## Depletion bias of the leading-edge analysis

A surface with coverage $\theta$ (adsorbates per site, dimensionless) is heated from $T_0$ at a constant rate $\beta=dT/dt>0$. Its initial coverage is $\theta_0$. Desorption of order $n>0$ follows the Polanyi–Wigner law

$$r=-\frac{d\theta}{dt}=\nu\,\theta^{n}e^{-E/k_BT},$$

with $\nu$ and $E$ independent of $\theta$ and $T$, and without readsorption. Energies are per molecule; for molar energies $k_B$ is replaced by $R$. The apparent energy is the local Arrhenius slope of the rate,

$$E_\text{app}=-k_B\frac{d\ln r}{d(1/T)},$$

and the desorbed fraction is $f=1-\theta/\theta_0$.

### Problem 1: The slope of a rate that depletes its own source

Express $E_\text{app}$ through $E$, $r$ and $\theta$.

**Solution.** Since $d(1/T)=-dT/T^2$, the definition is the same as $E_\text{app}=k_BT^2\,d\ln r/dT$. The logarithm of the rate law is

$$\ln r=\ln\nu+n\ln\theta-\frac{E}{k_BT}.$$

Its derivative along the ramp is

$$\frac{d\ln r}{dT}=\frac{n}{\theta}\frac{d\theta}{dT}+\frac{E}{k_BT^2}.$$

The constant heating rate gives $d\theta/dT=-r/\beta$, so that

$$E_\text{app}=E-\frac{n\,k_BT^2\,r}{\beta\,\theta}.$$

The second term is positive for $r>0$, so depletion lowers the apparent energy. The fractional bias is

$$b\equiv 1-\frac{E_\text{app}}{E}=\frac{n\,k_BT^2\,r}{\beta\,\theta\,E}.$$

### Problem 2: From the rate to the amount already desorbed

The bias contains the present rate. Relate the exponential in that rate to the loss accumulated since the start of the ramp. Use $x=E/k_BT$ and $x_0=E/k_BT_0$, with $x<x_0$.

**Solution.** Separating variables in $d\theta/dT=-(\nu/\beta)\theta^ne^{-E/k_BT}$ gives

$$G\equiv\int_\theta^{\theta_0}\frac{d\theta'}{\theta'^{\,n}}=\frac{\nu}{\beta}\int_{T_0}^{T}e^{-E/k_BT'}dT'.$$

Put $x'=E/k_BT'$, for which $dT'=-(E/k_B)\,dx'/x'^2$, and then $x'=x+s$:

$$G=\frac{\nu E}{\beta k_B}\int_x^{x_0}\frac{e^{-x'}}{x'^2}dx'=\frac{\nu k_BT^2}{\beta E}\,e^{-x}\,g,$$

$$g=\int_0^{x_0-x}\frac{e^{-s}}{(1+s/x)^2}\,ds.$$

The factor $g$ can be bounded. The integrand is smaller than $e^{-s}$ for $s>0$, hence $g<1$. For the lower bound, use $(1+u)^{-2}\ge1-2u$ for $u\ge0$. Over the range from zero to infinity the integral is then larger than $1-2/x$. The part beyond $s=x_0-x$, which $g$ lacks, is smaller than $e^{-(x_0-x)}$. Therefore

$$1-\frac{2}{x}-e^{-(x_0-x)}<g<1.$$

Thus $g$ tends to 1 when both $x$ and $x_0-x$ become large.

### Problem 3: The bias as a function of the desorbed fraction

Eliminate the rate from $b$, and find the leading term for small $f$.

**Solution.** Insert $r=\nu\theta^ne^{-x}$ into the bias of Problem 1 and replace the exponential by means of Problem 2:

$$b=n\,\theta^{n-1}\,\frac{\nu k_BT^2}{\beta E}e^{-x}=\frac{n\,\theta^{n-1}G}{g}.$$

For $n\neq1$ the coverage integral is $G=(\theta^{1-n}-\theta_0^{1-n})/(n-1)$. With $\theta/\theta_0=1-f$ this yields

$$\frac{E_\text{app}}{E}=1-\frac{n\,\varphi_n(f)}{g},\qquad \varphi_n(f)=\frac{1-(1-f)^{n-1}}{n-1}.$$

The limit $n\to1$ gives $\varphi_1(f)=-\ln(1-f)$, which is also the result of the direct integration for first order. For second order, $\varphi_2(f)=f$ at every $f$. In general,

$$\varphi_n(f)=f-\frac{n-2}{2}f^2+O(f^3).$$

For small $f$, and with $2/x$ and $e^{-(x_0-x)}$ both small compared with 1, the result is

$$\boxed{\frac{E_\text{app}}{E}\simeq1-n f}$$

In this limit the parameters $\nu$, $\beta$ and $\theta_0$ have dropped out. To this order, $f$ and $n$ determine the fractional bias. One percent desorbed lowers the apparent energy by about $n$ percent.

The plot below compares $E_\text{app}/E=1-n\varphi_n(f)$ with the leading form $1-nf$ for orders 1, 2 and 3, with $g$ held at its limit of 1. For each order the two forms merge at small $f$, and a higher order gives a steeper initial fall. At larger $f$ the full first-order curve drops below its straight line and the third-order curve stays above its own, while for second order the two forms coincide throughout.

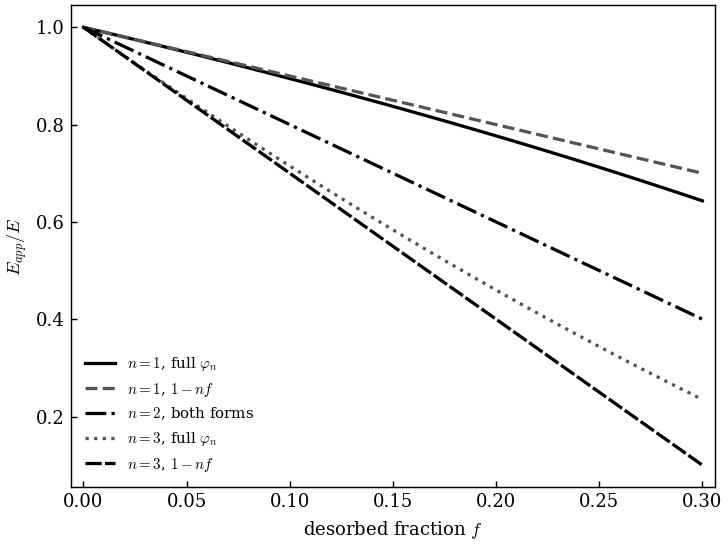

### Problem 4: HCl from a chlorinated TiN surface

Consider a model of a chlorinated TiN surface that also carries hydrogen. HCl leaves by the step H(ads) + Cl(ads) → HCl(g), with the rate $\nu\theta_\text{H}\theta_\text{Cl}e^{-E/k_BT}$. Both adsorbates have the same assumed initial coverage $\theta_0$ = 0.4, and neither is lost in another way. The assumed kinetic parameters are $E$ = 1.9 eV and $\nu$ = 10¹³ s⁻¹. The ramp starts at 300 K and runs at 2 K/s.

(a) Find the order.
(b) Find the temperature, the local apparent energy and the apparent prefactor at $f$ = 0.01.
(c) Find the energy obtained from the two end points of the window between $f$ = 0.001 and $f$ = 0.01, and remove its bias.

**Solution.** (a) Each desorbing molecule removes one H and one Cl. The two coverages start equal and therefore stay equal, $\theta_\text{H}=\theta_\text{Cl}=\theta$. The rate becomes $\nu\theta^2e^{-E/k_BT}$, so $n=2$, and Problem 3 gives

$$\frac{E_\text{app}}{E}=1-\frac{2f}{g}.$$

(b) For $n=2$ the coverage integral is

$$G=\frac1\theta-\frac1{\theta_0}=\frac{f}{(1-f)\,\theta_0}.$$

Setting this equal to the temperature integral of Problem 2 and solving for $x$ gives $x$ = 35.7, which corresponds to $T$ = 617.3 K. There $g$ = 0.948, and the results are:

| Quantity at $f$ = 0.01 | Value |
|---|---|
| Leading estimate of the bias, $2f$ | 2.00 % |
| Bias with the factor $g$, $2f/g$ | 2.11 % |
| Energy deficit, $E-E_\text{app}$ | 40.1 meV |
| Apparent energy, $E_\text{app}$ | 1.860 eV |

The prefactor is biased too. The tangent to $\ln r$ against $1/T$ is extrapolated to $1/T=0$, where its intercept is

$$\ln r+\frac{E_\text{app}}{k_BT}=\ln(\nu\theta^2)-x+x(1-b)=\ln(\nu\theta^2)-xb.$$

Division of the extrapolated rate by the local $\theta^2$ gives the apparent prefactor $\nu_\text{app}=\nu e^{-xb}$. In this model $\nu_\text{app}/\nu$ = 0.471. The small fractional error in the energy is multiplied by $x$ before it enters the exponent.

(c) Label the cold end of the window 1 and the hot end 2. The same equation for $G$ gives $T_1$ = 581.6 K and $T_2$ = 617.3 K. Subtracting the logarithms of the two rates gives the slope of the line through the end points:

$$E_{12}=\frac{k_B\ln(r_2/r_1)}{1/T_1-1/T_2}=E-\frac{2k_B\ln(\theta_1/\theta_2)}{1/T_1-1/T_2}.$$

Its value is 1.884 eV, a deficit of 0.824 %. This is smaller than the local deficit at the hot end, because the line also spans the less depleted part of the window.

The bias is removed by dividing each rate by its own coverage factor. Since $\theta=\theta_0(1-f)$,

$$\ln\frac{r}{(1-f)^2}=\ln(\nu\theta_0^2)-\frac{E}{k_BT}.$$

The slope of this quantity against $1/T$ is $-E/k_B$ throughout the ramp, and its intercept is $\ln(\nu\theta_0^2)$. The correction of the energy requires the desorbed fraction $f$ at each point, but not the absolute coverage $\theta_0$. Applied to the two end points, it returns the model's input energy of 1.9 eV.